When electrode screening stops being linear

The law and its assumption

A ferroelectric film of thickness d lies between two metallic electrodes. Its effective permittivity ε_eff is defined by the small-signal capacitance per area, ε0 ε_eff/d. For linear electrodes the series law is

d/ε_eff = d/ε_f + λ1 + λ2, with λ = l/ε_e and l = √(ε0 ε_e/(e² g)).

Here ε_f is the film's small-signal permittivity, ε_e the electrode's lattice permittivity and g its density of states at the Fermi level, per energy and volume, both spins counted. Using λ = l/ε_e at every electrode charge rests on an assumption: the screening charge is proportional to the local potential. We now drop it.

Premises: the electrodes are identical, thick compared with l, and have a parabolic band with zero-temperature occupation. Their electron density is taken to follow the local potential (Thomas–Fermi approximation). ε_e is constant, the film has no free charge, and the interfaces carry no extra charge or dead layer.

Step 1. Find where linearity enters

Let an electrode fill x > 0, with potential φ = 0 deep inside. Its electron density there is n and its Fermi energy above the band edge is W, so g = 3n/(2W). Write y = eφ/W.

Predict: how does the local electron density depend on y?

The Fermi level is flat, so in the Thomas–Fermi approximation the local band filling is W(1 + y) and the density is n(1 + y)^(3/2), for y > −1. Poisson's equation becomes

l² y″ = (2/3)[(1 + y)^(3/2) − 1].

Replacing the right side by y gives y ∝ exp(−x/l) and λ = l/ε_e. That replacement is the assumption.

Step 2. Keep the full density

Multiply by 2y′ and integrate from deep inside, where y and y′ vanish:

l² y′² = (4/3){(2/5)[(1 + y)^(5/2) − 1] − y} = y² + y³/6 − y⁴/48 + …

Let D be the electric displacement entering the electrode, and define

q = e l D/(ε0 ε_e W).

Since D = −ε0 ε_e φ′(0), we have q = −l y′(0). Positive q means accumulated electrons, negative q depleted ones. Taking the root with the sign of y gives, at the surface,

q = y + y²/12 − y³/72 + …

and, inverted,

y = q − q²/12 + q³/36 + …

The small-signal screening parameter is λ(q) = ε0 dφ(0)/dD = (l/ε_e) dy/dq, so

λ(q) = (l/ε_e)(1 − q/6 + q²/12 + …).

Step 3. Add the second electrode

Predict: does the term −q/6 survive in the sum?

D enters one electrode and leaves the other, so their arguments are q and −q. The linear terms cancel:

λ1 + λ2 = (2l/ε_e)(1 + q²/12 + …).

This is the first correction to the series law. It is even in D, so reversing D leaves it unchanged.

Step 4. Put in numbers

Take a model stack of the Pb(Zr,Ti)O3 on LaNiO3 kind, with a second electrode identical to the first. The film has d = 10 nm and is held at D = 0.3 C/m². The assumed electrode parameters are ε_e = 10, n = 2 × 10²² cm⁻³ and W = 1 eV; the assumed film permittivity at this working point is ε_f = 300. The results belong to this model, not to the two materials.

The screening length is l = 0.136 nm, each linear λ is 0.0136 nm, and q = 0.460.

Predict: which is larger, the correction at one electrode or the correction to the sum?

• Linear term at one electrode, q/6: 7.66 %, lowering λ on the accumulated side and raising it on the depleted side.
• First correction to the sum, q²/12: 1.76 %.
• Increase of the sum from the full density: 1.95 %.

The cancellation makes the correction to the sum the smaller one. For the whole stack, the linear law gives ε_eff = 165.3; the first correction changes it to 164.1, a decrease of 0.785 %.

The depleted side also sets a limit. Its solution must keep y > −1, which requires |q| < 2/√5. The model stack meets this condition.

The two electrodes depart from the linear law in opposite directions, while their mean stays closer to it; the first correction follows this mean at small D and falls below it at larger D. The curves show λ relative to l/ε_e as a function of D, with ε_e = 10, n = 2 × 10²² cm⁻³ and W = 1 eV held fixed.

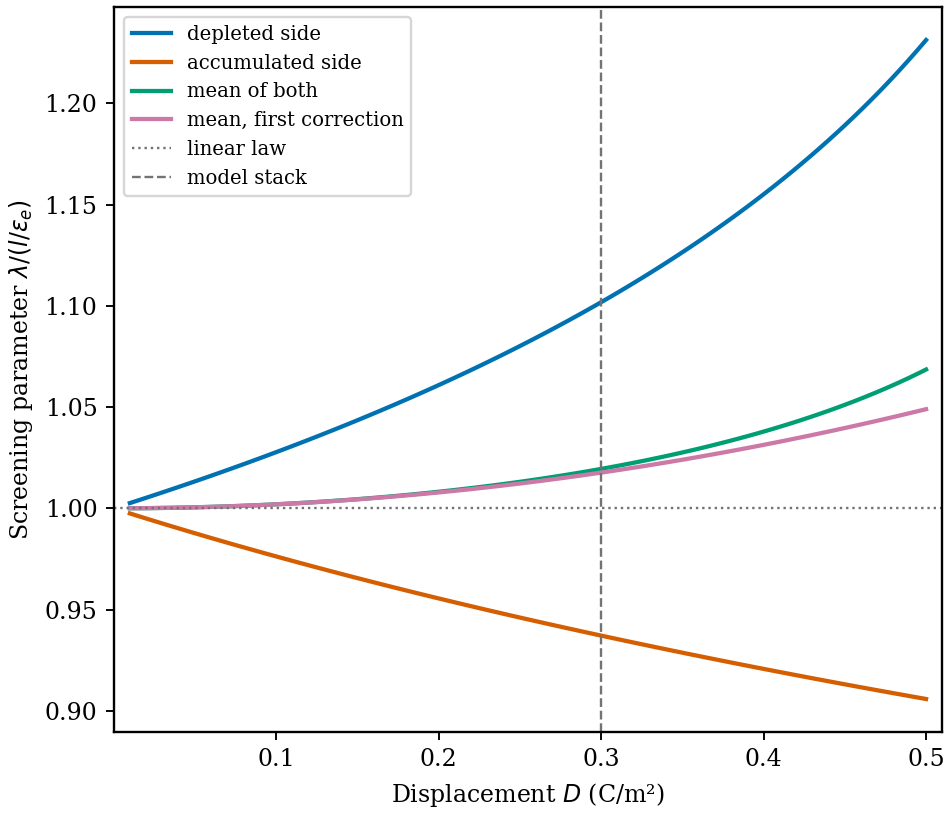

Step 5. Return to the Curie–Weiss line

Suppose ε_f = C/(T − T0) above T0, measured around D = 0, with λ independent of temperature.

Predict: does the correction move the intercept?

At D = 0 we have q = 0, so the correction vanishes and

1/ε_eff = (T − T0)/C + 2l/(ε_e d).

The slope stays 1/C, and the extrapolated intercept on the temperature axis lies 2Cl/(ε_e d) below T0, as in the linear law. Within these premises, the first correction changes ε_eff at D ≠ 0 but leaves this zero-field line in place.